\section*{Height noise of a front grown by Monte Carlo flux}

\subsection*{The model}

A tungsten film of expected thickness $H=50$~nm grows on a flat front in $n=20$ equal time steps. In each step, rays sample the particle flux, and a surface cell expects $m=100$ hits. Over the whole run it therefore expects $M=nm=2000$ hits.

The premises are these. The hit numbers $N_k$ in steps $k=1,\dots,n$ are independent Poisson variables with mean $m$. Height errors do not change the expected flux. No smoothing acts, so a cell grows through its own hits alone. The height of the cell is then
\begin{equation}
z=\sum_{k=1}^{n}\frac{H}{n}\,\frac{N_k}{m},\qquad \langle z\rangle=H .
\label{eq:height}
\end{equation}
The rms height error is $\sigma=\sqrt{\langle (z-H)^2\rangle}$, and the relative error is $\sigma/H$.

\textbf{Predict:} if the same $M$ expected hits were spread over twice as many steps, would $\sigma$ rise, fall or stay put? Write down your answer before going on.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. One of its lines is faulty; look for it as you read.}

The height error made in step $k$ is
\begin{equation}
\delta_k=\frac{H}{n}\left(\frac{N_k}{m}-1\right).
\label{eq:delta}
\end{equation}
A Poisson variable has a variance equal to its mean, so $\langle (N_k-m)^2\rangle=m$ and
\begin{equation}
\sqrt{\langle\delta_k^2\rangle}=\frac{H}{n\sqrt{m}} .
\label{eq:step}
\end{equation}
The run consists of $n$ such steps, so their errors are added:
\begin{equation}
\sigma_{\text{wrong}}=\sum_{k=1}^{n}\sqrt{\langle\delta_k^2\rangle}
=\frac{H}{\sqrt{m}}=H\sqrt{\frac{n}{M}} .
\label{eq:wrong}
\end{equation}
For the tungsten film this gives a relative error of 10\,\%, or 5~nm.

\subsection*{The symptom}

\textbf{Predict:} what does equation~(\ref{eq:wrong}) say if all $M$ expected hits are put into a single step?

With $n=1$ it gives $H/\sqrt{M}$, which is smaller than the value for $n$ steps by a factor $\sqrt{n}$. Now use $nm=M$ in equation~(\ref{eq:height}):
\begin{equation}
z=\frac{H}{M}\sum_{k=1}^{n}N_k .
\label{eq:total}
\end{equation}
The height depends on the hits through their total alone. A sum of independent Poisson variables is a Poisson variable whose mean is the sum of the means, here $M$ for every $n$. The distribution of $z$ is therefore the same for one step as for many, and its width cannot contain the factor $\sqrt{n}$.

\subsection*{The faulty line}

The fault is the first equality in equation~(\ref{eq:wrong}): it adds rms values linearly. That would be right if every step repeated the same deviation, $\delta_1=\dots=\delta_n$, as happens when one hit number is reused in all steps. The premise of independent hits rules this out.

\subsection*{The mended derivation}

\textbf{Predict:} when the sum of the $\delta_k$ is squared, which terms survive the average?

Squaring first and averaging afterwards gives
\begin{equation}
\sigma^2=\Big\langle\Big(\sum_{k}\delta_k\Big)^2\Big\rangle
=\sum_{k}\langle\delta_k^2\rangle+\sum_{j\neq k}\langle\delta_j\delta_k\rangle .
\end{equation}
For $j\neq k$, independence gives $\langle\delta_j\delta_k\rangle=\langle\delta_j\rangle\langle\delta_k\rangle=0$. The squares survive, and with equation~(\ref{eq:step})
\begin{equation}
\sigma^2=n\,\frac{H^2}{n^2m}=\frac{H^2}{M},
\qquad\boxed{\frac{\sigma}{H}=\frac{1}{\sqrt{M}}} .
\label{eq:right}
\end{equation}
This answers the first question: at fixed $M$, doubling the number of equal steps leaves $\sigma$ unchanged.

The curve for the sum in quadrature stays level at 2.24\,\%, while the faulty linear sum climbs as the run is divided more finely. Both show the relative error $\sigma/H$ against the number of equal steps $n$, with the total held at $M=2000$ expected hits. They agree only at $n=1$; at the 20 steps of the tungsten film, marked by the vertical line, the linear sum has reached 10\,\%.

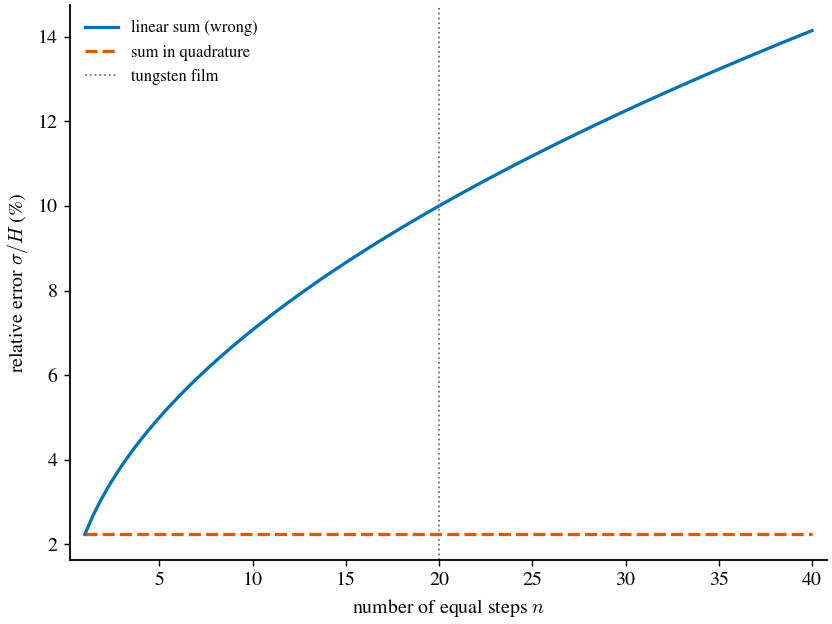

\subsection*{Unequal steps}

\textbf{Predict:} does the result survive if the steps keep equal thickness but receive different numbers of rays?

Let step $k$ add the expected thickness $a_k$ with $m_k$ expected hits, where $\sum_k a_k=H$ and $\sum_k m_k=M$. Its error is $a_k(N_k/m_k-1)$, with variance $a_k^2/m_k$. Adding the variances and applying the Cauchy--Schwarz inequality gives
\begin{equation}
\sigma^2=\sum_{k}\frac{a_k^2}{m_k}\;\ge\;\frac{\big(\sum_k a_k\big)^2}{\sum_k m_k}=\frac{H^2}{M},
\end{equation}
with equality when $a_k/m_k$ is the same in all steps. The division into steps thus drops out when every hit carries the same thickness $H/M$; any other division raises the error.

As a check, keep the 20 steps of equal thickness, but give half of them 50 expected hits each and the other half 150. The total $M$ is unchanged, yet the relative error becomes 2.58\,\% instead of the 2.24\,\% of the even division.

\subsection*{The size of the slip}

For the tungsten film with 100 expected hits in every step:

\begin{center}
\begin{tabular}{lcc}
 & relative error (\%) & height error (nm)\\
\hline
linear sum (wrong) & 10 & 5\\
sum in quadrature & 2.24 & 1.12
\end{tabular}
\end{center}

The slip overstates the rms height error by 3.88~nm, a factor $\sqrt{n}=4.47$.

\textbf{Predict:} what would the slip cost in rays if it were used to plan a run?

For a target relative error $\varepsilon$, equation~(\ref{eq:right}) requires $M=1/\varepsilon^2$, whereas equation~(\ref{eq:wrong}) demands $M=n/\varepsilon^2$. The faulty plan would spend 20 times the hits that the target needs.